Point-charge equivalents of the angular overlap parameters

The angular overlap model (AOM) assigns three energies eσ, eπ and eδ to each ligand of a complex. The point-charge model assigns it three radial quantities a₀, a₂ and a₄. We derive the linear relation between the two sets and find which combinations fix the d–d splittings. At each line marked "Predict", work out an answer before reading on.

1. Premises

P1. One electron occupies a d shell with orbitals f(r)Y₂ₘ(θ,φ), m = −2, …, 2, centred on the metal nucleus. The Y₂ₘ are normalised spherical harmonics. The real radial function f is the same for all five orbitals and obeys ∫ f² r² dr = 1. Radial integrals run from 0 to ∞, and ⟨rᵏ⟩ = ∫ f² rᵏ⁺² dr. Without ligands the five orbitals have one energy, which is taken as zero.

P2. The level energies are the eigenvalues of the 5 × 5 matrix of the ligand perturbation within this shell, as in first-order degenerate perturbation theory. Mixing with other shells and spin–orbit coupling are left out.

P3. In the point-charge model a ligand is a fixed charge −Ze, with Z > 0 and e the elementary charge, at a distance R from the nucleus. The potentials of different ligands add. We write κ = e²/(4πε₀) in SI units; in Gaussian units κ = e².

P4. In the AOM a ligand that is cylindrically symmetric about its bond contributes a matrix that is diagonal in the d orbitals quantised along that bond. The entries are eσ for m = 0, eπ for m = ±1 and eδ for m = ±2, and a positive entry raises the orbital. The matrices of different ligands add.

2. One charge on the z axis

Place one ligand on the positive z axis and put t = cos θ. By Coulomb's law the potential energy of the electron is

V = Zκ/√(r² + R² − 2rRt).

It is positive because both charges are negative.

Predict: which elements of the matrix of V vanish, and how many different values remain?

The harmonic Y₂ₘ depends on φ through exp(imφ), and V does not contain φ. The element between m and m′ therefore contains the integral of exp[i(m′ − m)φ] over a full turn, which is zero unless m = m′. The diagonal elements contain |Y₂ₘ|², which is the same for m and −m. The matrix is thus diagonal, with one value for m = 0, one for m = ±1 and one for m = ±2. This is the form required by P4, so we identify the three values with eσ, eπ and eδ.

To evaluate them, separate radius from angle with the generating function of the Legendre polynomials Pₖ:

V = Zκ Σₖ [min(r,R)ᵏ/max(r,R)ᵏ⁺¹] Pₖ(t),  k = 0, 1, 2, …  (1)

For each r ≠ R the series converges uniformly in t, so the angular integral can be taken term by term. The single radius r = R has no weight in the radial integral. Averaging the radial factor of term k defines the energy

aₖ = Zκ ∫ f² r² [min(r,R)ᵏ/max(r,R)ᵏ⁺¹] dr.  (2)

If f vanishes beyond R, the minimum is r and the maximum is R wherever the electron is found, and (2) becomes

aₖ = Zκ⟨rᵏ⟩/Rᵏ⁺¹.  (3)

Raising k by 2 multiplies the integrand of (2) by [min(r,R)/max(r,R)]², which lies between 0 and 1. Hence a₀ > a₂ > a₄ > 0.

3. The angular integrals

Integrating |Y₂ₘ|² over φ leaves a weight wₘ(t) on the interval −1 ≤ t ≤ 1:

w₀ = (5/8)(3t² − 1)²
w₁ = (15/4)t²(1 − t²)
w₂ = (15/16)(1 − t²)²

Each weight integrates to 1. With all integrals over t running from −1 to 1, the diagonal elements are

Vₘₘ = Σₖ aₖCₖ(m),  where Cₖ(m) = ∫ wₘ(t)Pₖ(t) dt.  (4)

Predict: the sum over k is infinite. Which terms survive?

Each weight is even in t, while Pₖ is odd for odd k, so all odd terms vanish. Each weight is also a polynomial of degree 4, and Pₖ is orthogonal to every polynomial of degree below k, so all terms with k > 4 vanish. There remain k = 0, 2 and 4, with

P₀ = 1,  P₂ = (3t² − 1)/2,  P₄ = (35t⁴ − 30t² + 3)/8.

Normalisation gives C₀(m) = 1. For the other two we need the means of t² and t⁴ under each weight. They follow by multiplying out and using ∫ tⁿ dt = 2/(n + 1) for even n:

m = 0:
⟨t²⟩ = (5/8)(18/7 − 12/5 + 2/3) = 11/21
⟨t⁴⟩ = (5/8)(2 − 12/7 + 2/5) = 3/7

m = ±1:
⟨t²⟩ = (15/4)(2/5 − 2/7) = 3/7
⟨t⁴⟩ = (15/4)(2/7 − 2/9) = 5/21

m = ±2:
⟨t²⟩ = (15/16)(2/3 − 4/5 + 2/7) = 1/7
⟨t⁴⟩ = (15/16)(2/5 − 4/7 + 2/9) = 1/21

Predict: for which m is C₂(m) negative?

Since C₂ = (3⟨t²⟩ − 1)/2, it is negative when ⟨t²⟩ < 1/3, which is the case for m = ±2. Inserting the means into P₂ and P₄ gives

C₂(0) = (11/7 − 1)/2 = 2/7
C₂(1) = (9/7 − 1)/2 = 1/7
C₂(2) = (3/7 − 1)/2 = −2/7

C₄(0) = (15 − 110/7 + 3)/8 = 2/7
C₄(1) = (25/3 − 90/7 + 3)/8 = −4/21
C₄(2) = (5/3 − 30/7 + 3)/8 = 1/21

4. The point-charge equivalents

Substituting these coefficients into (4) gives the central result:

eσ = a₀ + (2/7)a₂ + (2/7)a₄
eπ = a₀ + (1/7)a₂ − (4/21)a₄
eδ = a₀ − (2/7)a₂ + (1/21)a₄  (5)

Predict: what is the mean energy of the five orbitals?

Count eσ once and eπ and eδ twice each. The coefficient of a₂ in the sum is (2 + 2 − 4)/7 = 0, and that of a₄ is (6 − 8 + 2)/21 = 0. The mean is therefore a₀.

Two other combinations isolate a₂ and a₄. In eσ + eπ − 2eδ the coefficients of a₀, a₂ and a₄ are 0, (2 + 1 + 4)/7 = 1 and (6 − 4 − 2)/21 = 0. In 3eσ − 4eπ + eδ they are 0, (6 − 4 − 2)/7 = 0 and (18 + 16 + 1)/21 = 5/3. The inverse of (5) is thus

a₀ = (eσ + 2eπ + 2eδ)/5
a₂ = eσ + eπ − 2eδ
a₄ = (3/5)(3eσ − 4eπ + eδ)  (6)

Either set of three numbers determines the other.

5. Many ligands

From here on use the real d orbitals. Apart from the common factor √(5/(4π)) f(r)/r², they are

d(z²) = (2z² − x² − y²)/2
d(xz) = √3 xz,  d(yz) = √3 yz
d(x²−y²) = (√3/2)(x² − y²),  d(xy) = √3 xy

The first has m = 0. The next two are combinations of m = ±1, and the last two are combinations of m = ±2. For a ligand on the z axis they are therefore eigenfunctions with the energies eσ, eπ, eπ, eδ and eδ.

Predict: does a ligand in another direction require new integrals?

It does not. Give the ligand its own axes x′, y′, z′, with z′ along the bond, and form the five orbitals d′ from these coordinates. In that frame the calculation is the one just made, so each d′ₙ has an energy eₙ taken from (5). A rotation carries the d shell into itself, so dᵢ = Σₙ Fᵢₙ d′ₙ. The coefficients Fᵢₙ, called angular overlap factors, depend on the orientation of the axes and not on f, Z or R. Transforming each ligand's matrix to the common axes and adding over the ligands L gives

Hᵢⱼ = Σ(L) Σₙ Fᵢₙ(L) eₙ(L) Fⱼₙ(L).  (7)

The same transformation and the same sum follow from P4. With the parameters (5), the point-charge model and the AOM therefore have the same matrix for any arrangement of ligands.

6. What the splittings determine

Predict: if all three parameters of one ligand are raised by the same amount, what happens to the level spacings?

Both sets of orbitals are orthonormal, so F is an orthogonal matrix: Σₙ FᵢₙFⱼₙ is 1 for i = j and 0 otherwise. Write each eₙ in (7) as eδ + (eₙ − eδ). The first part then gives a multiple of the unit matrix I, and the second part vanishes for the two δ orbitals:

H = [Σ(L) eδ(L)] I + H′.  (8)

Here H′ is (7) with the energies eσ′, eπ′, eπ′, 0, 0 for each ligand, where, by (5),

eσ′ = eσ − eδ = (4/7)a₂ + (5/21)a₄
eπ′ = eπ − eδ = (3/7)a₂ − (5/21)a₄  (9)

A multiple of I moves every eigenvalue equally and cancels from every difference. This proves that d–d splittings depend on a ligand's three parameters only through eσ − eδ and eπ − eδ. A common rise of the three, which by (5) is a change of a₀, leaves all spacings unchanged. The splittings cannot determine a₀, or any one of eσ, eπ and eδ by itself.

Predict: can a point charge produce any value of the ratio eπ′/eσ′?

Put q = a₄/a₂, so that 0 < q < 1 by section 2. Equation (9) gives

eπ′/eσ′ = (9 − 5q)/(12 + 5q).

The numerator falls and the denominator rises with q, so the ratio lies between its values at q = 1 and q = 0:

4/17 < eπ′/eσ′ < 3/4.

Since eσ′ is positive, a negative point charge gives the order eσ > eπ > eδ. An AOM parameter set with a ratio outside this interval still has formal equivalents (6), but no ligand obeying P3 produces them.

7. A set of four ligands

Take a ligand in the direction (s, 0, c), where s = sin Θ, c = cos Θ and Θ is its polar angle. Its axes can be chosen so that

x = cx′ + sz′,  y = y′,  z = −sx′ + cz′.

Substitute these into the five polynomials of section 5. For example, √3 xy = √3 (cx′ + sz′)y′ = c d′(xy) + s d′(yz). Collecting terms in the same way for all five gives

d(z²) = ½(3c² − 1) d′(z²) − √3 sc d′(xz) + (√3/2)s² d′(x²−y²)
d(xz) = √3 sc d′(z²) + (c² − s²) d′(xz) − sc d′(x²−y²)
d(yz) = c d′(yz) − s d′(xy)
d(x²−y²) = (√3/2)s² d′(z²) + sc d′(xz) + ½(1 + c²) d′(x²−y²)
d(xy) = s d′(yz) + c d′(xy)  (10)

This ligand's contribution to a diagonal element of H′ is eσ′ times the squared coefficient of d′(z²), plus eπ′ times the squared coefficient of d′(xz) or d′(yz).

Now take four equal ligands at one distance, in the directions (±s, 0, c) and (0, ±s, −c), and call them a quartet. The quartet is unchanged by the reflections x → −x and y → −y, and by the operation S: (x, y, z) → (y, −x, −z). These operations generate the point group D₂d.

Predict: does the quartet mix any two of the five real orbitals?

Under the two reflections, d(xy), d(xz) and d(yz) each have their own pair of parities, different from the pair shared by d(z²) and d(x²−y²). An invariant potential has no element between functions of different parity, so the one element left to examine joins d(z²) and d(x²−y²). The operation S keeps the first and reverses the sign of the second, so this element vanishes too. The matrix is diagonal.

Repeating S carries the first ligand into each of the other three. It preserves d(z²), d(x²−y²) and d(xy) up to sign, so each of these receives four times the contribution of one ligand. It interchanges d(xz) and d(yz) up to sign, so each of them receives twice the sum of their two contributions. From (10), the eigenvalues E′ of H′ for a quartet are

E′(z²) = (3c² − 1)² eσ′ + 12s²c² eπ′
E′(x²−y²) = 3s⁴ eσ′ + 4s²c² eπ′
E′(xy) = 4s² eπ′
E′(xz) = E′(yz) = 6s²c² eσ′ + 2[(c² − s²)² + c²] eπ′  (11)

8. The octahedron

An octahedron of equal ligands is a quartet with Θ = π/2 together with two ligands on the z axis. With s = 1 and c = 0, the quartet gives eσ′ to d(z²), 3eσ′ to d(x²−y²), 4eπ′ to d(xy) and 2eπ′ to each of d(xz) and d(yz). The axial pair adds 2eσ′ to d(z²) and 2eπ′ to each of d(xz) and d(yz).

The pair d(z²), d(x²−y²), called eg, thus has E′ = 3eσ′. The other three orbitals, called t₂g, have E′ = 4eπ′. Restoring the shift 6eδ from (8) gives

E(eg) = 3eσ + 3eδ,  E(t₂g) = 4eπ + 2eδ.

Predict: which of a₀, a₂ and a₄ appear in the splitting 10Dq, defined as E(eg) − E(t₂g)?

The difference is the combination already met in the last line of (6), so a₄ alone appears:

10Dq = 3eσ − 4eπ + eδ = 3eσ′ − 4eπ′ = (5/3)a₄.  (12)

Inserting (5) into the separate levels gives E(eg) = 6a₀ + a₄ and E(t₂g) = 6a₀ − (2/3)a₄. They lie 6Dq above and 4Dq below the mean 6a₀. The octahedral splitting therefore fixes one combination of eσ′ and eπ′ and leaves a₂ = eσ′ + eπ′ undetermined.

The same combination appears in a quartet at any angle. Subtracting the third line of (11) from the second and using c² − 1 = −s² gives

E′(x²−y²) − E′(xy) = s⁴(3eσ′ − 4eπ′) = (5/3)a₄s⁴.  (13)

Equations (5) to (13) hold under P1 to P4 with aₖ defined by (2). When f vanishes beyond R, (3) applies as well, and (12) reads 10Dq = (5/3)Zκ⟨r⁴⟩/R⁵.

9. Numerical illustration: a model of V⁴⁺ in zircon

The model represents a V⁴⁺ impurity, taken as one 3d electron, on a cation site of a dielectric with the zircon composition ZrSiO₄. Its geometry and all its parameters are assumed, so the results are those of the model.

Assume eight oxide ligands with Z = 2, forming two quartets on common axes. Quartet A has the assumed values R = 2.1 Å and Θ = 100°. Quartet B has the assumed values R = 2.3 Å and Θ = 30°.

Assume also f ∝ r² exp(−r/b), with b = 0.18 Å. The integral ∫ rⁿ exp(−2r/b) dr = n!(b/2)ⁿ⁺¹ gives ⟨rᵏ⟩ = [(k + 6)!/6!](b/2)ᵏ. Hence ⟨r²⟩ = 0.454 Å² and ⟨r⁴⟩ = 0.331 Å⁴.

We use (3), although this f has a tail beyond R. Evaluating the full integral (2) for both distances and k = 0, 2, 4 shows that the largest relative difference from (3) is 0.061 %. Equations (3), (5) and (9) give the following energies per ligand, in eV.

Quartet A:
a₀ = 13.714,  a₂ = 1.411,  a₄ = 0.233
eσ = 14.184,  eπ = 13.871,  eδ = 13.322
eσ′ = 0.862,  eπ′ = 0.549

Quartet B:
a₀ = 12.521,  a₂ = 1.074,  a₄ = 0.148
eσ = 12.870,  eπ = 12.647,  eδ = 12.222
eσ′ = 0.649,  eπ′ = 0.425

The ratios eπ′/eσ′ are 0.637 for A and 0.655 for B, both inside the interval of section 6. By (12), an octahedron of A ligands would have 10Dq = 0.389 eV, and one of B ligands would have 10Dq = 0.247 eV.

Predict: which quartet supplies most of the gap between d(x²−y²) and d(xy)?

Equation (13) weights each value of 10Dq by s⁴, which is 0.941 for A and 0.0625 for B. Quartet A has both the larger weight and the larger 10Dq. It supplies 0.366 eV, against 0.0154 eV from B.

Adding (11) for the two quartets gives the levels in ascending order:

d(xy): E′ = 2.555 eV
d(xz), d(yz): E′ = 2.734 eV
d(z²): E′ = 2.875 eV
d(x²−y²): E′ = 2.936 eV

The common shift in (8), 4eδ(A) + 4eδ(B) = 102.2 eV, cancels from their differences. In the ground state of the model the electron occupies d(xy). Its d–d excitation energies are 0.179 eV to the pair d(xz), d(yz), then 0.320 eV to d(z²), and 0.381 eV to d(x²−y²), the last being the sum of the two contributions from (13).

The plot below shows the four levels E′ from (11) as the polar angle of quartet B is varied, with quartet A held at Θ = 100° and both distances, Z and b unchanged. The gap between d(x²−y²) and d(xy) stays positive and widens with the s⁴ of quartet B, as (13) requires, but the other spacings change sign. The orbital d(xy) is lowest only up to a few degrees beyond the assumed Θ = 30°, and at large angles the ground state is d(z²).

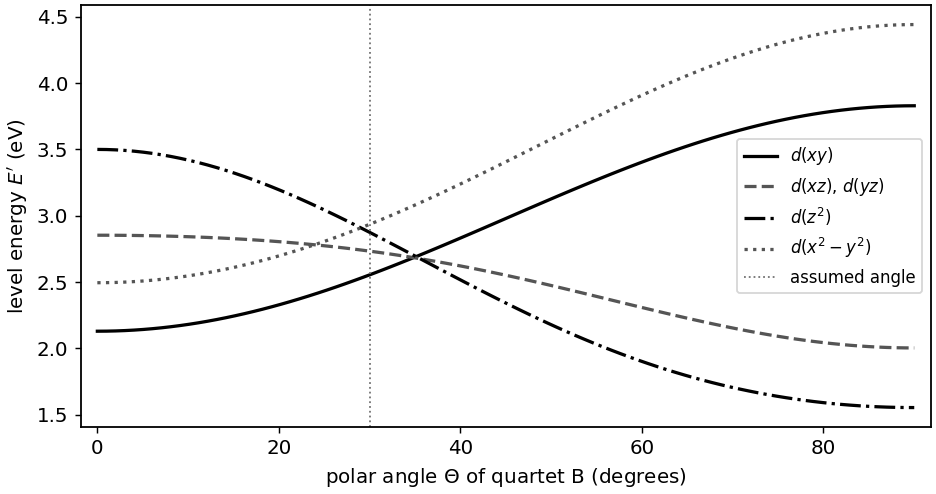

